# Ramp programming of a floating-gate cell: what changes with the ramp rate, the coupling and the oxide?

## Question

I am modelling an embedded single-poly floating-gate cell with a control-gate coupling ratio of 0.9. It is programmed by Fowler–Nordheim tunnelling while the control gate rises at 1 V/ms from zero to 13 V. What happens to the tunnel current, the oxide field, the settling time and the final threshold shift if I

1. double the ramp rate,
2. double the area of the control capacitor,
3. thicken the oxide by a factor of 1.1,
4. raise the Fowler–Nordheim exponent constant by a factor of 1.1, or
5. displace the threshold slightly during the ramp?

I would expect changes 3 and 4 to cut the current exponentially. Is that right, and can I predict sign and size before solving anything?

## Answer

In the settled state the ramp fixes the current, and the field adjusts to supply it. Change 3 therefore lowers the current in inverse proportion to the thickness, and change 4 leaves it unchanged. Both show up as a smaller final threshold shift.

### The model

Let the floating gate face two ideal electrodes across oxide of the same thickness $t_{ox}$ and permittivity $\varepsilon$. One is the control gate, of area $S_c$. The other is the grounded silicon under the tunnel window, of area $S$. Assume no other capacitances, no built-in voltages, no oxide charge and no current through the control oxide. Then

$$C_{CG}=\frac{\varepsilon S_c}{t_{ox}},\qquad a=\frac{S_c}{S_c+S}.$$

A floating-gate charge $Q$ shifts the threshold $V_T$ from its uncharged value by $\Delta V_T=-Q/C_{CG}$. Charge balance puts the floating gate at the potential $aU$, where $U=V_{CG}-\Delta V_T$, so the tunnel field is $E=aU/t_{ox}$. Electrons enter with the Fowler–Nordheim current

$$I=SJ,\qquad J=AE^2e^{-B/E},$$

with constants $A$ and $B$. Since $dQ/dt=-I$, the threshold rises as $dV_T/dt=I/C_{CG}$. Under the ramp $V_{CG}=rt$,

$$\frac{dE}{dt}=\frac{a}{t_{ox}}\left(r-\frac{I(E)}{C_{CG}}\right).$$

The current increases monotonically with $E$, so the field approaches, from either side, the value $E_*$ at which the bracket vanishes. In this settled state

$$I_*=C_{CG}\,r,\qquad \frac{dV_T}{dt}=r,\qquad \Delta V_T=V_{CG}-U_*,$$

where $U_*=t_{ox}E_*/a$ is the lag of the threshold shift behind the ramp. Solving $J(E_*)=J_*=I_*/S$ with the principal branch of the Lambert function $W$ gives

$$E_*=\frac{B}{2W\!\left(\tfrac12\sqrt{AB^2/J_*}\right)}.$$

The steepness of the tunnel law at this field is

$$n=\frac{d\ln J}{d\ln E}=2+\frac{B}{E_*}.$$

A small field error $\delta E$ changes the current by $nI_*\,\delta E/E_*$. Inserted in the field equation, this gives $d(\delta E)/dt=-\delta E/\tau$, with

$$\tau=\frac{t_{ox}E_*^2}{a\,r\,(B+2E_*)}=\frac{U_*}{n\,r}.$$

For numbers I take a model cell with assumed parameters: $t_{ox}$ = 8 nm, relative permittivity 4, $S$ = 0.1 µm², $A$ = 10⁻⁶ A/V² and $B$ = 250 MV/cm. All values below belong to this model. Your coupling ratio requires $S_c$ = 0.90 µm², so $C_{CG}$ = 3.98 fF, and the steepness is $n$ = 26.0.

### First by reasoning

**1. Faster ramp.** The current must double. That takes a fractional field increase of about $(\ln 2)/n$, or 2.7%. The lag grows by the same fraction, so the threshold at a given gate voltage falls. Since $U_*$ and $n$ move little, $\tau=U_*/(nr)$ is roughly halved.

**2. Larger control capacitor.** Each volt of threshold shift now takes twice the charge. The current doubles and the field rises as in case 1. However, $a$ rises to 0.947, a gain of 5.3%. This outweighs the field increase, so the lag shrinks and the final threshold shift grows. The higher field also lowers $n$, which opposes the effect of the smaller lag on $\tau$.

**3. Thicker oxide.** Both capacitances fall by the same factor, so $a$ stays fixed and the required current falls as $1/t_{ox}$. The field drops slightly. Almost the same field across more oxide takes more voltage, so the lag and $\tau$ grow nearly in proportion to the thickness.

**4. Larger $B$, at fixed $A$.** The required current $C_{CG}r$ does not contain $B$. To supply it, the field must keep $B/E_*$ nearly constant. Field, lag and $\tau$ all grow nearly in proportion to $B$.

**5. Displaced threshold.** Extra electrons lower the field and the current, so the threshold rises more slowly than the ramp until the excess is gone. Missing electrons do the opposite. The settled state is unaffected.

### Then by calculation

Differentiating the tunnel law and the definition of $n$ gives

$$n\,d\ln E_*=d\ln J_*+(n-2)\,d\ln B,$$

$$dn=(n-2)\,(d\ln B-d\ln E_*).$$

Combine these with $J_*=\varepsilon S_c r/(S\,t_{ox})$, $U_*=t_{ox}E_*/a$, $\tau=U_*/(nr)$ and $d\ln a/d\ln S_c=1-a$. With the abbreviation $g=2(n-1)/n^2$, here 0.0739, the logarithmic derivatives of each quantity with respect to each parameter are:

| Parameter | $I_*$ | $E_*$ | $U_*$ | $\tau$ |
|---|---|---|---|---|
| $r$ | $1$ | $1/n$ | $1/n$ | $g-1$ |
| $S_c$ | $1$ | $1/n$ | $1/n-(1-a)$ | $g-(1-a)$ |
| $t_{ox}$ | $-1$ | $-1/n$ | $1-1/n$ | $1-g$ |
| $B$ | $0$ | $1-2/n$ | $1-2/n$ | $(1-2/n)^2$ |

Because $n>2$, we have $0<g<1/2$. Every sign is therefore independent of the assumed parameters, except the last two in the $S_c$ row.

Multiplying a parameter by $\lambda$ multiplies a quantity by approximately $\lambda^p$, where $p$ is its table entry. The next table gives the results of the Lambert formula, with these power-law estimates in parentheses. The last column is $V_f-U_*$ at the final gate voltage $V_f$ = 13 V.

| Case | $I_*$ (pA) | $E_*$ (MV/cm) | $U_*$ (V) | $\tau$ (ms) | $\Delta V_T$ (V) |
|---|---|---|---|---|---|
| Reference | 3.98 | 10.41 | 9.25 | 0.355 | 3.75 |
| 1. Faster ramp | 7.97 | 10.69 | 9.50 (9.50) | 0.187 (0.187) | 3.50 |
| 2. Larger $S_c$ | 7.97 | 10.69 | 9.03 (8.86) | 0.356 (0.349) | 3.97 |
| 3. Thicker oxide | 3.62 | 10.37 | 10.14 (10.14) | 0.388 (0.388) | 2.86 |
| 4. Larger $B$ | 3.98 | 11.36 | 10.10 (10.10) | 0.385 (0.385) | 2.90 |

The estimates hold to better than 1% in cases 1, 3 and 4. In case 2 the exponents change appreciably along the way, because $1-a$ nearly halves. The exponent of $\tau$ goes from −0.026 to 0.023, and the net change of $\tau$ is below 1%.

The lag exponent $1/n-(1-a)$ increases with $S_c$ and passes through zero at $a=1-1/n$. The lag therefore has a minimum, here at $a$ = 0.960. Beyond it, a larger control capacitor lowers the final threshold shift.

The plot compares the lag from the Lambert formula with its power-law estimate as $S_c$ varies, with $r$, $S$ and the oxide parameters held at their reference values. The two curves touch at your cell, $S_c$ = 0.90 µm². The power law keeps falling, whereas the full result passes through a shallow minimum at $S_c$ = 2.4 µm² and then rises, because the higher field outweighs the remaining gain in coupling.

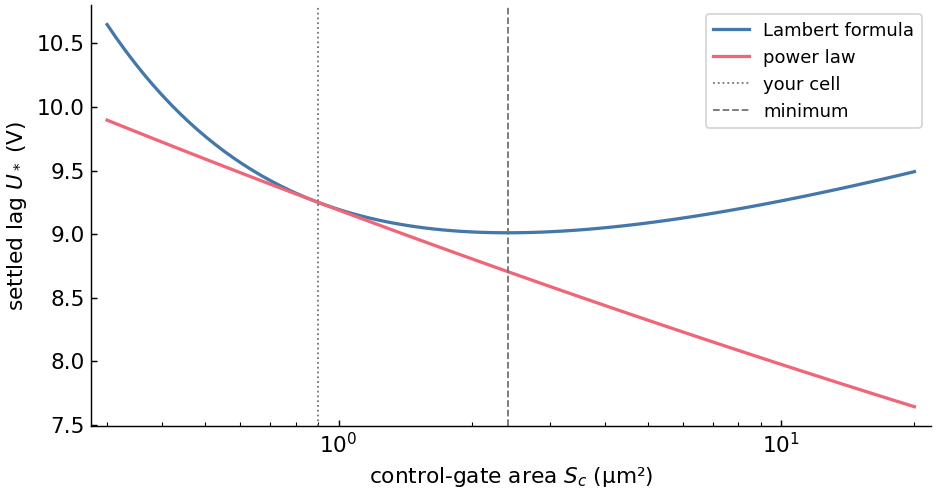

For case 5, write the field equation as

$$\frac{dU}{dt}=r\left(1-\frac{J}{J_*}\right)$$

and integrate it without linearising. A threshold excess of 10 mV falls to $1/e$ of its size in 0.358 ms, and an equal deficit does so in 0.352 ms. The two times bracket $\tau$ = 0.355 ms.

### Has the cell settled when the ramp ends?

An initially uncharged cell comes within $\eta$ of the settled lag at the gate voltage

$$V_s=\int_0^{U_*-\eta}\frac{dU}{1-J/J_*}.$$

For $\eta$ = 1 mV, the largest $V_s$ among the five rows is 12.4 V, which is below $V_f$. The last column thus gives the final threshold shift to within $\eta$.

The field in the control oxide of the reference cell reaches $(V_f-aU_*)/t_{ox}$ = 5.84 MV/cm. At that field the same tunnel law gives a current of 2.0 × 10⁻⁸ times $I_*$, consistent with treating this oxide as insulating.

A change of lag therefore passes one for one, with opposite sign, into the final threshold shift. The thicker oxide lowers the shift by 0.89 V and the larger $B$ lowers it by 0.85 V. Because the threshold still rises at the rate $r$, extending the ramp by those voltages recovers the loss.